## Particle adders from scanner counts: an inverse problem with the Anscombe transform

### The data and the unknowns

A wafer-transfer module adds particles to the wafers that pass through it. To measure how many, four groups of $n$ = 6 fresh wafers are cycled through the module, $k_j$ times for group $j$, and each wafer is then inspected once by a laser scanner. The counts $X$ below were made up for this exercise.

| Group $j$ | Passes $k_j$ | Defect counts on the individual wafers |
|---|---|---|
| 1 | 0 | 9, 15, 11, 17, 8, 13 |
| 2 | 10 | 31, 22, 27, 35, 24, 32 |
| 3 | 20 | 38, 47, 33, 41, 50, 34 |
| 4 | 40 | 66, 81, 74, 59, 84, 73 |

The scanned region is a disc of radius 147 mm, with area $A$ = 679 cm². An independent calibration, also made up, gives the probability that the scanner detects an added particle as $\eta$ = 0.90, with standard error $\sigma_\eta$ = 0.03.

The model has three premises. The background count of a fresh wafer is Poisson distributed with mean $b$. Each pass independently adds a Poisson number of particles with mean $AD$ and removes none. Particles are detected independently, and different wafers are independent. Sums of independent Poisson variables are Poisson, and so are their random thinnings. A count in group $j$ is therefore Poisson with mean

$$
m_j=b+ak_j,\qquad a=\eta AD. \tag{1}
$$

The problem is to infer $b$, $a$ and the added density per pass $D$, to find their standard errors, and to check whether the wafers scatter more than the model allows.

A Poisson count has variance equal to its mean, so the errors of the data depend on the unknowns. We first construct a transformed count whose variance is nearly independent of the mean.

### The variance of a square root

Let $X$ be Poisson with mean $m$, and define

$$
Y=2\sqrt{X+c}
$$

with a fixed offset $c\ge0$. Write $\mu=\mathrm E\,Y$ and $v=\operatorname{Var}Y$. Because $Y^2$ is linear in $X$,

$$
\mu^2+v=4(m+c) \tag{2}
$$

for every $m$. It thus suffices to expand the mean. With $u=(X-m)/(m+c)$,

$$
\mu=2\sqrt{m+c}\;R,\qquad R=\mathrm E\sqrt{1+u},\qquad v=4(m+c)(1-R^2).
$$

The prefactor in $v$ is of order $m$, so $R$ is needed through order $m^{-3}$ to obtain $v$ through order $m^{-2}$.

Let $z_p=\mathrm E(X-m)^p$. The derivative of the Poisson probability $e^{-m}m^x/x!$ with respect to $m$ is that probability times $(x-m)/m$. Differentiating $z_p$ therefore gives

$$
z_{p+1}=m\left(p\,z_{p-1}+\frac{dz_p}{dm}\right).
$$

Starting from $z_0=1$ and $z_1=0$,

$$
z_2=z_3=m,\quad z_4=3m^2+m,\quad z_5=10m^2+m,\quad z_6=15m^3+25m^2+m.
$$

By induction, $z_p$ is a polynomial of degree $\lfloor p/2\rfloor$ for $p\ge2$. Hence $\mathrm E\,u^7$ and $\mathrm E\,u^8$ are both $O(m^{-4})$.

The binomial expansion is

$$
\sqrt{1+u}=1+\frac u2-\frac{u^2}{8}+\frac{u^3}{16}-\frac{5u^4}{128}+\frac{7u^5}{256}-\frac{21u^6}{1024}+\frac{33u^7}{2048}+T(u).
$$

The ratio $T(u)/u^8$ extends continuously to the whole range $u\ge-1$ and tends to zero as $u\to\infty$, so it is bounded. The expectation of $T$ is then $O(m^{-4})$, although $u$ can lie outside the interval of convergence of the infinite series. Inserting $\mathrm E\,u^p=z_p/(m+c)^p$ and expanding in $1/m$ gives

$$
R=1-\frac1{8m}+\left(\frac c4-\frac7{128}\right)\frac1{m^2}-\left(\frac{3c^2}{8}-\frac{9c}{32}+\frac{75}{1024}\right)\frac1{m^3}+O(m^{-4}).
$$

Squaring yields

$$
4m(1-R^2)=1+\left(\frac38-2c\right)\frac1m+\left(3c^2-2c+\frac{17}{32}\right)\frac1{m^2}+O(m^{-3}),
$$

and multiplication by $1+c/m$ gives the variance:

$$
v=1+\left(\frac38-c\right)\frac1m+\left(c^2-\frac{13c}{8}+\frac{17}{32}\right)\frac1{m^2}+O(m^{-3}). \tag{3}
$$

The choice $c=3/8$ removes the term in $1/m$. It defines the **Anscombe transform**:

$$
Y=2\sqrt{X+\tfrac38},\qquad v=1+\frac1{16m^2}+O(m^{-3}). \tag{4}
$$

Equation (4) is a statement about large $m$. At a finite mean, $v$ follows from (2) once $\mu$ is summed directly over the Poisson distribution:

| $m$ | $v-1$ for $c=0$ | $v-1$ for $c=3/8$ | $1/(16m^2)$ |
|---|---|---|---|
| 3 | 0.360 | −0.0169 | 0.00694 |
| 10 | 0.0452 | 9.10 × 10⁻⁴ | 6.25 × 10⁻⁴ |
| 30 | 0.0131 | 7.68 × 10⁻⁵ | 6.94 × 10⁻⁵ |
| 100 | 0.00380 | 6.43 × 10⁻⁶ | 6.25 × 10⁻⁶ |

At each of the three larger means, the offset reduces $|v-1|$ by more than a factor of ten.

The choice $c=3/8$ removes the term in $1/m$ from (3), and the plot shows its effect by comparing the directly summed variance with the expansion through order $m^{-2}$, for $c=0$ and $c=3/8$. Without the offset, $v$ approaches 1 slowly from above; with it, $v$ lies well below 1 at the smallest means, where (4) fails, but then levels off quickly. The vertical line marks the background of 12.4 counts fitted below, the smallest mean in our problem, which already lies on the flat part of the curve for $c=3/8$.

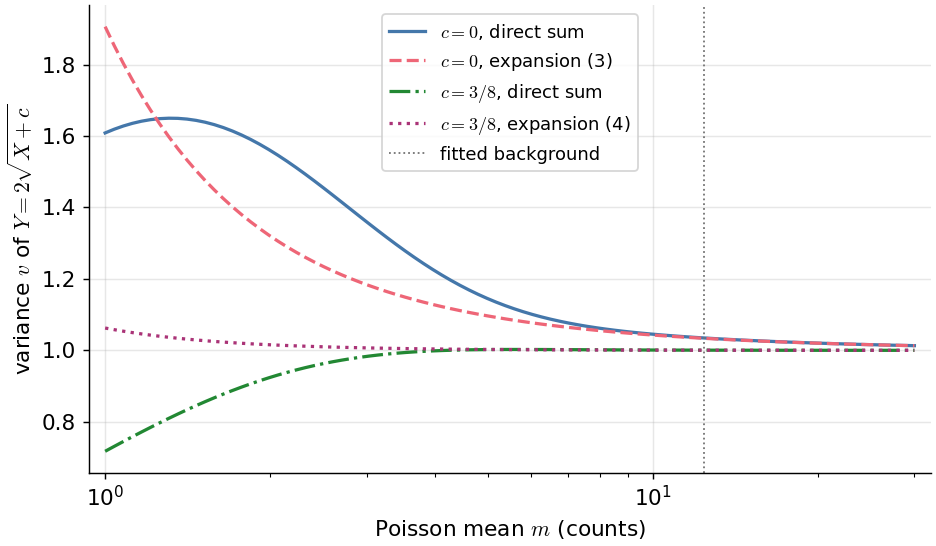

### The forward model on the transformed scale

From here on $c=3/8$. Solving (2) for $m$ gives

$$
m=\frac{\mu^2}{4}-\frac18+\frac{v-1}{4}. \tag{5}
$$

By (4), the last term is $1/(64m^2)+O(m^{-3})$. We adopt the approximation $v=1$, which drops it. The average $\bar y_j$ of the $n$ transformed counts in group $j$ then obeys

$$
\bar y_j=\mu_j+\delta_j,\qquad \mu_j=2\sqrt{b+ak_j+\tfrac18}, \tag{6}
$$

where the errors $\delta_j$ are independent, with mean zero and variance $1/n$. The offset $3/8$ belongs to the transformation of the data, and the offset $1/8$ to the prediction of their mean.

The group statistics follow, with divisor $n-1$ in the sample variances.

| Group | Mean of $X$ | Variance of $X$ | $\bar y_j$ | Variance $s_j^2$ of $Y$ |
|---|---|---|---|---|
| 1 | 12.2 | 12.2 | 7.025 | 0.98 |
| 2 | 28.5 | 25.1 | 10.713 | 0.88 |
| 3 | 40.5 | 47.5 | 12.749 | 1.15 |
| 4 | 72.8 | 86.2 | 17.083 | 1.21 |

The ratio of the largest to the smallest sample variance is 7.1 before the transformation and 1.4 after it.

### Inversion

Since the errors in (6) have equal variances, we minimise the unweighted sum of squares

$$
Q(b,a)=n\sum_{j=1}^4(\bar y_j-\mu_j)^2 .
$$

As a function of $t=m_j+1/8$, the term $(\bar y_j-2\sqrt t)^2$ has second derivative $\bar y_j t^{-3/2}>0$. The $m_j$ are linear in $(b,a)$ and the $k_j$ are distinct, so $Q$ is strictly convex. A stationary point is therefore its unique minimum.

The gradient of $\mu_j$ with respect to $(b,a)$ is

$$
\mathbf g_j=\frac{2}{\mu_j}\begin{pmatrix}1\\k_j\end{pmatrix}=\frac1{\sqrt{m_j+1/8}}\begin{pmatrix}1\\k_j\end{pmatrix},
$$

and the stationarity condition $\sum_j\mathbf g_j(\bar y_j-\mu_j)=0$ reads

$$
\sum_j\left(\frac{\bar y_j}{\mu_j}-1\right)=0,\qquad \sum_jk_j\left(\frac{\bar y_j}{\mu_j}-1\right)=0. \tag{7}
$$

Put $\mu_j=C\sqrt{1+rk_j}$, with $C=2\sqrt{b+1/8}$ and $r=a/(b+1/8)$, and let $\bar k$ be the average of the four pass numbers. Subtracting $\bar k$ times the first equation from the second eliminates $C$. The first equation then supplies $C$ once $r$ is known:

$$
\sum_j\frac{(k_j-\bar k)\,\bar y_j}{\sqrt{1+rk_j}}=0,\qquad C=\frac14\sum_j\frac{\bar y_j}{\sqrt{1+rk_j}}. \tag{8}
$$

For the data, the root is $r$ = 0.1195, and $C$ = 7.071. With hats marking estimates, the background is $\hat b=C^2/4-1/8$ = 12.37 counts per wafer, and the slope is $\hat a=rC^2/4$ = 1.494 counts per pass.

The smallest fitted mean is $\hat b$. Direct summation there gives $v-1$ = 5.4 × 10⁻⁴, so the term dropped from (5) amounts to 1.4 × 10⁻⁴ counts for that group.

### How the errors carry through

Let $\Delta b$ and $\Delta a$ be the errors of the estimates. To first order, the residual of group $j$ is $\delta_j-\mathbf g_j^{\mathsf T}(\Delta b,\Delta a)^{\mathsf T}$. The change of $\mathbf g_j$ multiplies this residual and contributes at second order. The stationarity condition thus becomes

$$
H\begin{pmatrix}\Delta b\\\Delta a\end{pmatrix}=n\sum_j\mathbf g_j\delta_j,\qquad H=n\sum_j\mathbf g_j\mathbf g_j^{\mathsf T}=\begin{pmatrix}S_0&S_1\\S_1&S_2\end{pmatrix},
$$

where

$$
S_p=n\sum_j\frac{k_j^{\,p}}{m_j+1/8},
$$

with $k_j^0=1$ for every group. Inverting $H$ gives the sensitivity of each estimate to each group average:

$$
\frac{\partial\hat b}{\partial\bar y_j}=\frac{n\,(S_2-S_1k_j)}{\det H\,\sqrt{m_j+1/8}},\qquad \frac{\partial\hat a}{\partial\bar y_j}=\frac{n\,(S_0k_j-S_1)}{\det H\,\sqrt{m_j+1/8}}. \tag{9}
$$

We evaluate these expressions at the fitted means.

| Group | $\hat m_j$ | $\bar y_j-\hat\mu_j$ | $\partial\hat b/\partial\bar y_j$ | $\partial\hat a/\partial\bar y_j$ |
|---|---|---|---|---|
| 1 | 12.4 | -0.046 | 2.856 | -0.113 |
| 2 | 27.3 | 0.236 | 1.167 | 0.008 |
| 3 | 42.3 | -0.271 | 0.327 | 0.074 |
| 4 | 72.1 | 0.081 | -0.687 | 0.161 |

The sensitivity of the slope changes sign at the weighted mean pass number $S_1/S_0$ = 9.03. Group 2 lies closest to this value and has the least influence on $\hat a$.

The vector $n\sum_j\mathbf g_j\delta_j$ has covariance $n^2\sum_j\mathbf g_j\mathbf g_j^{\mathsf T}/n=H$. The covariance of the estimates is consequently $H^{-1}HH^{-1}=H^{-1}$, so their variances and correlation coefficient are

$$
\sigma_b^2=\frac{S_2}{\det H},\qquad \sigma_a^2=\frac{S_0}{\det H},\qquad \rho=-\frac{S_1}{\sqrt{S_0S_2}}. \tag{10}
$$

No noise level has to be estimated for (10), because the transform has fixed it. The sums are $S_0$ = 0.923, $S_1$ = 8.34 and $S_2$ = 211. They give $\sigma_b$ = 1.30 counts, $\sigma_a$ = 0.086 counts per pass and $\rho$ = -0.60. The negative correlation means that an overestimated background tends to go with an underestimated slope.

**Calibration error.** The counts depend on $\eta$ and $D$ through their product, so the calibration is needed to separate them. Equation (1) gives $\hat D=\hat a/(\eta A)$. With $A$ taken as free of error and the calibration independent of the counts, first-order propagation gives

$$
\left(\frac{\sigma_D}{D}\right)^2=\left(\frac{\sigma_a}{a}\right)^2+\left(\frac{\sigma_\eta}{\eta}\right)^2. \tag{11}
$$

Counting contributes a relative error of 5.7 % and calibration 3.3 %, which combine to 6.6 %. At fixed pass numbers $\sigma_a$ falls as $n^{-1/2}$, so the two contributions would be equal at about 18 wafers per group.

**Error from the wrong inverse.** Suppose the algebraic inverse of the transform, $m=\mu^2/4-3/8$, were used in place of (5). The fit determines the sum of $b$ and the offset, so $\hat a$ would be unchanged and $\hat b$ would fall by $1/4$. This shift does not decrease with $n$. It would equal $\sigma_b$ at about 160 wafers per group.

### Checking the line and the scatter

For the two checks we treat $Y$ as normally distributed. This is its limiting form at large $m$, by the central limit theorem and the linear term of the square-root expansion.

The first check concerns the linear law (1). To first order, the scaled residuals $\sqrt n\,(\bar y_j-\hat\mu_j)$ are the projection of four independent errors of unit variance onto the two directions that the fit cannot absorb. The minimum of $Q$ therefore has a $\chi^2$ distribution with two degrees of freedom, whose upper tail probability is $e^{-Q/2}$. The data give $Q$ = 0.83 and a tail probability of 0.66. The linear law is not rejected at the 5 % level.

The second check concerns an additional variance component. Let each wafer have its own Poisson mean $\Lambda$, which averages to $m_j$ in group $j$ and is large enough for the approximation $v=1$. Suppose that $\mathrm E(Y\mid\Lambda)$ varies between wafers with a variance $\tau^2$ common to all groups, and that $Y$ can still be treated as normal. The law of total variance, together with $\mathrm E\,Y^2=4m_j+3/2$, gives

$$
\operatorname{Var}Y=1+\tau^2,\qquad \mu_j^2=4m_j+\tfrac12-\tau^2. \tag{12}
$$

Such variation multiplies $\sigma_a$ and $\sigma_b$ by $\sqrt{1+\tau^2}$. It also makes the fit (6) underestimate $b$ by $\tau^2/4$, without shifting $a$.

Because the variance in (12) is the same in all groups, the four sample variances can be pooled. Their average is $s^2$ = 1.05, with $\nu=4(n-1)$ = 20 degrees of freedom, and $\nu s^2/(1+\tau^2)$ is distributed as $\chi^2_\nu$. The estimate $\hat\tau^2=s^2-1$ = 0.05 is smaller than its standard error under the pure Poisson model, $\sqrt{2/\nu}$ = 0.32. The data are thus consistent with $\tau=0$.

An upper confidence limit follows from the lower 5 % quantile of $\chi^2_\nu$, which is $q$ = 10.85. At 95 % confidence, $\tau^2$ is below $\nu s^2/q-1$ = 0.94. At that limit the counting errors would grow by a factor of 1.4, and the background would be underestimated by 0.24 counts.

### Result

Under the independent Poisson model (1), with $v=1$ and errors propagated to first order, the estimates and their standard errors are:

- background: $b$ = 12.4 ± 1.3 counts per wafer;
- detected adders: $a$ = 1.49 ± 0.09 counts per wafer and pass;
- added particle density: $D$ = 24.5 ± 1.6 m⁻² per pass.